\section*{The frozen energy behind the exchange formula $4t^2/U$}

Two electrons on two coupled quantum dots have a singlet--triplet splitting. The formula $J_0=4t^2/U$ for it follows from an effective Hamiltonian in which an unknown energy has been replaced by a fixed one. This tutorial locates that replacement, derives the first correction when it is dropped, and evaluates the correction for a model double dot in a semiconductor layer.

\subsection*{Elimination without a frozen energy}

Let $H$ be a Hermitian matrix in a finite orthonormal basis. Split the basis into a part $P$ that is kept and a part $Q$ that is eliminated. An eigenvector has components $c$ in $P$ and $d$ in $Q$, which satisfy
\begin{equation}
H_{PP}c+H_{PQ}d=Ec,\qquad H_{QP}c+H_{QQ}d=Ed .
\label{eq:blocks}
\end{equation}
Suppose that $E$ is not an eigenvalue of $H_{QQ}$. Then $R(E)=(E-H_{QQ})^{-1}$ exists, and the second equation gives $d=R(E)H_{QP}c$. Insertion into the first gives
\begin{equation}
H_{\rm eff}(E)\,c=E\,c,\qquad
H_{\rm eff}(E)=H_{PP}+H_{PQ}R(E)H_{QP}.
\label{eq:heff}
\end{equation}
The same energy $E$ stands on the right and inside the matrix.

The elimination is also a factorization of the whole matrix:
\begin{equation}
E-H=
\left(\begin{array}{cc}1&-H_{PQ}R\\0&1\end{array}\right)
\left(\begin{array}{cc}E-H_{\rm eff}&0\\0&E-H_{QQ}\end{array}\right)
\left(\begin{array}{cc}1&0\\-RH_{QP}&1\end{array}\right).
\label{eq:factor}
\end{equation}
Multiplying out gives the $PP$ block $E-H_{\rm eff}+H_{PQ}RH_{QP}=E-H_{PP}$, and the other three blocks agree as well. The outer factors have determinant 1, so
\begin{equation}
\det(E-H)=\det(E-H_{QQ})\,\det\bigl(E-H_{\rm eff}(E)\bigr).
\label{eq:det}
\end{equation}
If $E$ is not an eigenvalue of $H$ either, inverting the three factors shows that the $PP$ block of $(E-H)^{-1}$ is $(E-H_{\rm eff}(E))^{-1}$.

The energy dependence also carries the norm of the eliminated part. For real $E$,
\begin{equation}
d^\dagger d=c^\dagger H_{PQ}R^2H_{QP}c
=-c^\dagger\frac{dH_{\rm eff}}{dE}c ,
\end{equation}
because $dR/dE=-R^2$. Let $\varepsilon(E)$ be a nondegenerate eigenvalue of $H_{\rm eff}(E)$ with eigenvector $c$. The Hellmann--Feynman theorem turns the last expression into $-\varepsilon'(E)\,c^\dagger c$. The weight of the eigenvector of $H$ in $P$ is therefore
\begin{equation}
w_P=\frac{c^\dagger c}{c^\dagger c+d^\dagger d}=\frac{1}{1-\varepsilon'(E)},
\label{eq:weight}
\end{equation}
taken at the solution of $E=\varepsilon(E)$.

\subsection*{Where the assumption enters}

Let all states in $P$ have the same energy before coupling, $H_{PP}=E_0$ times the unit matrix, with $E_0$ not an eigenvalue of $H_{QQ}$. The assumption is the replacement
\begin{equation}
H_{\rm eff}(E)\;\longrightarrow\;H_{\rm eff}(E_0).
\label{eq:frozen}
\end{equation}
It turns the self-consistent problem (\ref{eq:heff}) into an ordinary eigenvalue problem. It also sets the derivative in (\ref{eq:weight}) to zero, so a weight computed from the frozen matrix is 1.

\subsection*{The first correction}

Count orders in the coupling by writing $H_{PQ}=\lambda V$ with small $\lambda$. The levels of interest tend to $E_0$ as $\lambda\to0$, and (\ref{eq:heff}) then makes $E-E_0$ of order $\lambda^2$. With $R_0=R(E_0)$, the expansion of the resolvent is
\begin{equation}
R(E)=R_0-(E-E_0)R_0^2+(E-E_0)^2R_0^3-\cdots .
\end{equation}
Define
\begin{equation}
K=H_{PQ}R_0H_{QP},\qquad M=H_{PQ}R_0^2H_{QP}.
\end{equation}
Both are of order $\lambda^2$. The third term of the expansion contributes at order $\lambda^6$, so through order $\lambda^4$
\begin{equation}
K\,c=(E-E_0)(1+M)\,c .
\label{eq:general}
\end{equation}
The matrix $1+M$ measures the norm, including the part in $Q$. Substituting $b=(1+M)^{1/2}c$ restores an ordinary Hermitian problem for $b$, with the matrix $(1+M)^{-1/2}K(1+M)^{-1/2}$. Expanding the square roots to first order in $M$ gives
\begin{equation}
H^{(4)}=E_0+K-\frac12\,(MK+KM)+O(\lambda^6).
\label{eq:h4}
\end{equation}
The first two terms are the frozen result. The third is the first correction.

\subsection*{The double dot}

The model has one spin-degenerate orbital per dot, both at energy zero, a real tunnelling amplitude $t>0$, and an energy $U>0$ for double occupation of a dot. Interaction between electrons on different dots, magnetic field and spin--orbit coupling are set to zero. The Hamiltonian is
\begin{equation}
H=-t\sum_{\sigma}\bigl(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\bigr)
+U\sum_{i=1}^{2}n_{i\uparrow}n_{i\downarrow}.
\end{equation}
For two electrons, $P$ contains the four states with one electron on each dot, and $Q$ contains the two states with a doubly occupied dot. Thus $H_{PP}=0$, $E_0=0$ and $H_{QQ}=U$ times the unit matrix.

Tunnelling takes $c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}|0\rangle$ to $-t$ times the sum of the two doubly occupied states $c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}|0\rangle$. It takes $c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}|0\rangle$ to $+t$ times the same sum, because the order of two creation operators is reversed. With
\begin{equation}
|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}-c^\dagger_{1\downarrow}c^\dagger_{2\uparrow}}{\sqrt2}|0\rangle,
\qquad
|D\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}}{\sqrt2}|0\rangle,
\end{equation}
the two contributions add to $H|S\rangle=-2t|D\rangle$. They cancel in the triplet with zero spin projection. In the other two triplets the Pauli principle blocks tunnelling. All three triplets therefore stay at energy zero, and
\begin{equation}
H_{\rm eff}(E)=-\frac{4t^2}{U-E}\,|S\rangle\langle S|
=\frac{4t^2}{U-E}\left(\mathbf S_1\cdot\mathbf S_2-\frac14\right).
\label{eq:spin}
\end{equation}
Spins are in units of $\hbar$. The second form holds because $\mathbf S_1\cdot\mathbf S_2$ equals $-3/4$ in the singlet and $1/4$ in the triplets.

Freezing $E$ at zero gives the splitting $J_0=4t^2/U$. For the correction, (\ref{eq:spin}) supplies
\begin{equation}
K=-J_0|S\rangle\langle S|,\qquad M=x\,|S\rangle\langle S|,\qquad x=\frac{4t^2}{U^2}.
\end{equation}
Equation (\ref{eq:h4}) then lowers the splitting to
\begin{equation}
J_1=J_0(1-x)=\frac{4t^2}{U}-\frac{16t^4}{U^3}.
\label{eq:j1}
\end{equation}

\subsection*{The sum of all corrections}

The dimer also allows a solution without expansion. Let the lower singlet lie at $E=-J$. Its distance from the doubly occupied level is $U+J$, whereas the frozen formula uses $U$. Self-consistency reads
\begin{equation}
J=\frac{4t^2}{U+J},\qquad
J=\frac{\sqrt{U^2+16t^2}-U}{2}.
\label{eq:exact}
\end{equation}
The second expression is the positive root of $J^2+UJ-4t^2=0$. Division of $J_0$ by $J$ gives the relative overestimate made by the frozen formula:
\begin{equation}
\frac{J_0}{J}-1=\frac{J}{U}.
\label{eq:error}
\end{equation}

The same relation bounds what remains after the first correction. Since $J>0$, (\ref{eq:error}) gives $J<J_0$, hence $J/U<x$ and
\begin{equation}
\frac{J}{J_0}=\frac{1}{1+J/U}>1-\frac JU>1-x .
\end{equation}
For $x<1$, this lower bound means $J/U>x(1-x)$. Put back into $J/J_0=1/(1+J/U)$, it yields
\begin{equation}
0<\frac{J-J_1}{J_0}<\frac{1}{1+x-x^2}-(1-x)
=\frac{x^2(2-x)}{1+x-x^2}<2x^2 .
\label{eq:bound}
\end{equation}
The first correction thus leaves a positive remainder smaller than $2x^2J_0$.

\subsection*{Size in the model double dot}

Take an assumed charging energy $U=2$~meV and three assumed tunnelling amplitudes. The table lists the frozen splitting $J_0$, the corrected splitting $J_1$ and the self-consistent splitting $J$, all in meV. The last two columns give the deviations of $J_0$ and $J_1$ from $J$, relative to $J$.

\begin{center}
\begin{tabular}{ccccccc}
$t$ (meV) & $x$ & $J_0$ & $J_1$ & $J$ & $J_0/J-1$ (\%) & $J_1/J-1$ (\%)\\
\hline
0.1 & 0.010 & 0.02000 & 0.01980 & 0.01980 & 0.99 & $-0.02$\\
0.2 & 0.040 & 0.08000 & 0.07680 & 0.07703 & 3.85 & $-0.30$\\
0.4 & 0.16 & 0.32000 & 0.26880 & 0.28062 & 14.03 & $-4.21$
\end{tabular}
\end{center}

At $t=0.2$~meV the first correction is $J_1-J_0=-0.00320$~meV, which is $-4\%$ of $J_0$. These values belong to the model and its assumed parameters.

The tunnelling amplitude $t$ is varied in the plot of the three splittings $J_0$, $J_1$ and $J$, with the charging energy held at $U=2$~meV. The curves nearly coincide at small $t$ and separate as $t$ grows, with the frozen result above the self-consistent one and the corrected result below it.

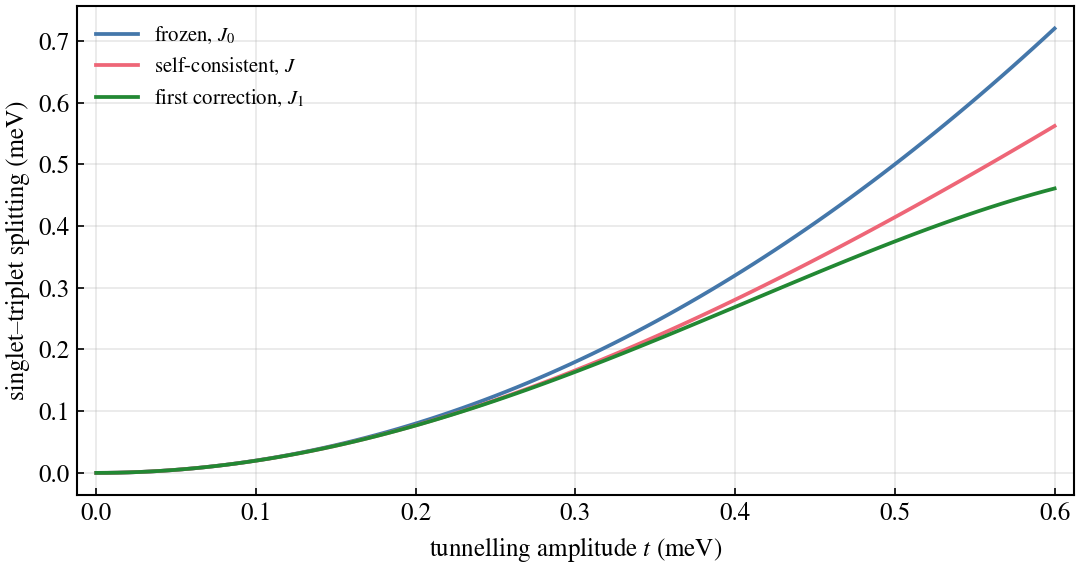

\subsection*{Two uses of the correction}

\textbf{Finding the tunnelling amplitude.} If $J$ and $U$ are known within this model, (\ref{eq:exact}) gives
\begin{equation}
t=\frac12\sqrt{J(U+J)} .
\end{equation}
The frozen formula would give $t_0=\frac12\sqrt{JU}$, which is too small by the factor $\sqrt{U/(U+J)}$. For the middle row of the table, it returns $t_0=0.1963$~meV instead of the input 0.2~meV.

\textbf{Setting a tolerance.} Let the frozen formula be allowed a relative overestimate $p$. By (\ref{eq:error}), this requires $J\leq pU$. Since $J$ increases with $t$, the condition is
\begin{equation}
t\leq\frac U2\sqrt{p(1+p)} .
\end{equation}
For $p=1\%$ and the assumed $U$, the limit is $t=0.100$~meV.

\subsection*{The missing double occupation}

The frozen matrix places the singlet wholly in $P$. Equation (\ref{eq:weight}) restores the missing part. Here $\varepsilon(E)=4t^2/(E-U)$, and at $E=-J$ the relation $4t^2=J(U+J)$ gives $\varepsilon'=-J/(U+J)$. The probability of finding a doubly occupied dot is
\begin{equation}
w_Q=1-w_P=\frac{J}{U+2J}=x+O(x^2).
\end{equation}
For the middle row of the table it is 3.58\%. To leading order, the relative reduction of the exchange splitting and the double-occupation probability are the same number $x=4t^2/U^2$. Both come from the slope of $H_{\rm eff}(E)$ at $E_0$, which the frozen energy discards.